# Can bromide keep Cu(I) in solution over copper?

## Problem

An acidic model copper bath stands in equilibrium with copper metal, with oxygen excluded. Its free bromide concentration is 1000 mol m⁻³. Analysis of the equilibrated solution gives a total dissolved copper concentration $C_T$ of 1 mol m⁻³.

The dissolved copper species are Cu⁺, CuBr₂⁻, Cu²⁺ and CuBr⁺. The model uses these assumed constants, written in concentrations and taken at the temperature and ionic strength of the bath:

| Quantity | Definition | Assumed value |
|---|---|---|
| Disproportionation constant | $K=[\mathrm{Cu^{2+}}]/[\mathrm{Cu^+}]^2$ | 1000 m³ mol⁻¹ |
| Stability of CuBr₂⁻ | $\beta_I=[\mathrm{CuBr_2^-}]/([\mathrm{Cu^+}][\mathrm{Br^-}]^2)$ | 1 m⁶ mol⁻² |
| Stability of CuBr⁺ | $\beta_{II}=[\mathrm{CuBr^+}]/([\mathrm{Cu^{2+}}][\mathrm{Br^-}])$ | 0.001 m³ mol⁻¹ |
| Solubility product of CuBr | $K_s=[\mathrm{Cu^+}][\mathrm{Br^-}]$ at saturation | 0.005 mol² m⁻⁶ |

1. Derive the condition for dissolved Cu(I) to exceed dissolved Cu(II).
2. Find both concentrations, and check that solid CuBr does not form.
3. Repeat the calculation with bromide replaced by a non-complexing anion, keeping $K$ and $C_T$ the same.

## Solution

### Step 1: Count each oxidation state

Let $C_I$ and $C_{II}$ be the total dissolved concentrations of Cu(I) and Cu(II). The side-reaction coefficients compare these totals with the free ions:

$$\alpha_I=\frac{C_I}{[\mathrm{Cu^+}]}=1+\beta_I[\mathrm{Br^-}]^2,\qquad
\alpha_{II}=\frac{C_{II}}{[\mathrm{Cu^{2+}}]}=1+\beta_{II}[\mathrm{Br^-}].$$

**Predict:** bromide binds both ions. Which coefficient will enter the balance squared?

The reaction is

$$2\,\mathrm{Cu^+}\rightleftharpoons \mathrm{Cu(s)}+\mathrm{Cu^{2+}}.$$

The metal has unit activity, so it does not appear in $K$. Two Cu⁺ ions react for each Cu²⁺ formed, so $\alpha_I$ is squared:

$$K=\frac{C_{II}/\alpha_{II}}{(C_I/\alpha_I)^2}
\quad\Rightarrow\quad
C_I=\alpha_I\sqrt{\frac{C_{II}}{\alpha_{II}K}}.$$

### Step 2: Find the criterion

**Predict:** what follows from requiring $C_I>C_{II}$?

Both sides are positive, so squaring preserves the inequality. Dividing by $C_{II}$ then gives

$$\boxed{\alpha_I^2>K\,\alpha_{II}\,C_{II}}$$

Here $C_{II}$ is the equilibrium value, which is not yet known. To use the measured total instead, define the conditional constant

$$K'=\frac{K\alpha_{II}}{\alpha_I^2},\qquad C_{II}=K'C_I^2.$$

Cu(I) exceeds Cu(II) when $C_I<1/K'$. The total $C_T=C_I+K'C_I^2$ increases with $C_I$ and equals $2/K'$ at $C_I=1/K'$. The same criterion is therefore

$$\alpha_I^2>\frac{K\,\alpha_{II}\,C_T}{2}.$$

### Step 3: Insert the bromide concentration

The units cancel in each coefficient:

- $\alpha_I$ = 1 + (1 m⁶ mol⁻²)(1000 mol m⁻³)² = 1.00 × 10⁶
- $\alpha_{II}$ = 1 + (0.001 m³ mol⁻¹)(1000 mol m⁻³) = 2

**Predict:** is the criterion met?

The left side, $\alpha_I^2$, is 1.00 × 10¹². The right side is

½ × (1000 m³ mol⁻¹) × 2 × (1 mol m⁻³) = 1000.

The left side is larger, so Cu(I) predominates.

### Step 4: Find the concentrations

The conditional constant is $K'$ = 2.00 × 10⁻⁹ m³ mol⁻¹. The positive root of $K'C_I^2+C_I-C_T=0$ can be written as

$$C_I=\frac{C_T}{\frac{1}{2}+\sqrt{\frac{1}{4}+K'C_T}}.$$

This gives

- $C_I$ = 1.00 mol m⁻³
- $C_{II}=K'C_I^2$ = 2.00 × 10⁻⁹ mol m⁻³

**Predict:** most of the copper is Cu(I). Must CuBr precipitate?

Precipitation depends on free Cu⁺, whose concentration is $C_I/\alpha_I$ = 1.00 × 10⁻⁶ mol m⁻³. Multiplying by the free bromide concentration gives an ion product of 0.00100 mol² m⁻⁶. This is below the assumed $K_s$ of 0.005 mol² m⁻⁶, so solid CuBr does not form.

### Step 5: Remove the ligand

**Predict:** what are the two coefficients without complexation?

Both equal 1, so $K'=K$. The same root formula gives

- $C_I$ = 0.0311 mol m⁻³
- $C_{II}$ = 0.969 mol m⁻³

The criterion would now require 1 to exceed $KC_{II}$ = 969. It fails, and Cu(II) predominates.

How far does each bath lie from the point where the two oxidation states are equally abundant? The plot shows the fractions $C_I/C_T$ and $C_{II}/C_T$ against $K'C_T$, with vertical lines for the two baths, both at $C_T$ = 1 mol m⁻³ and the first with 1000 mol m⁻³ free bromide. The curves cross at $K'C_T=2$: the bromide bath lies many powers of ten below this value, where almost all dissolved copper is Cu(I), while the bath with the non-complexing anion lies above it, where Cu(II) predominates.

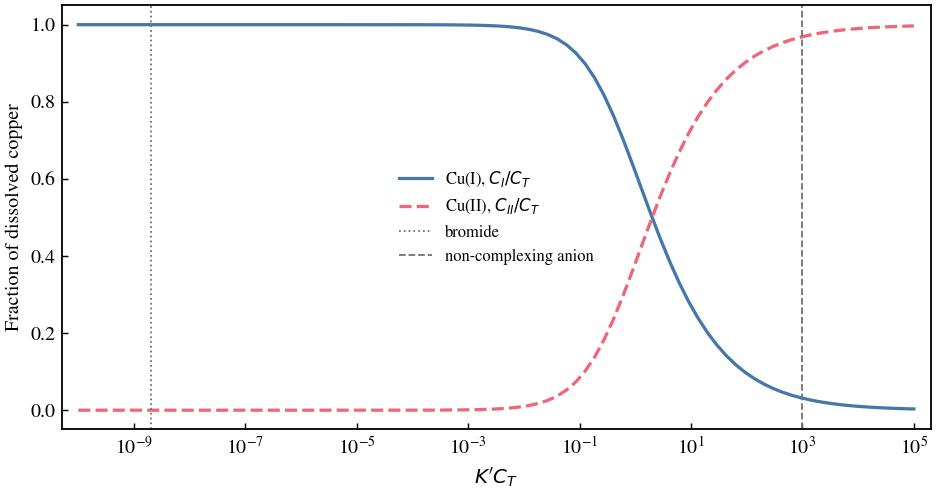

## Answer

Dissolved Cu(I) exceeds dissolved Cu(II) over copper when $\alpha_I^2>K\alpha_{II}C_{II}$. In the model bath with bromide, the ratio $C_I/C_{II}$ is 5.00 × 10⁸. With the non-complexing anion it is 0.0321. Bromide reverses the predominance because its effect on $\alpha_I^2$ outweighs its effect on $\alpha_{II}$.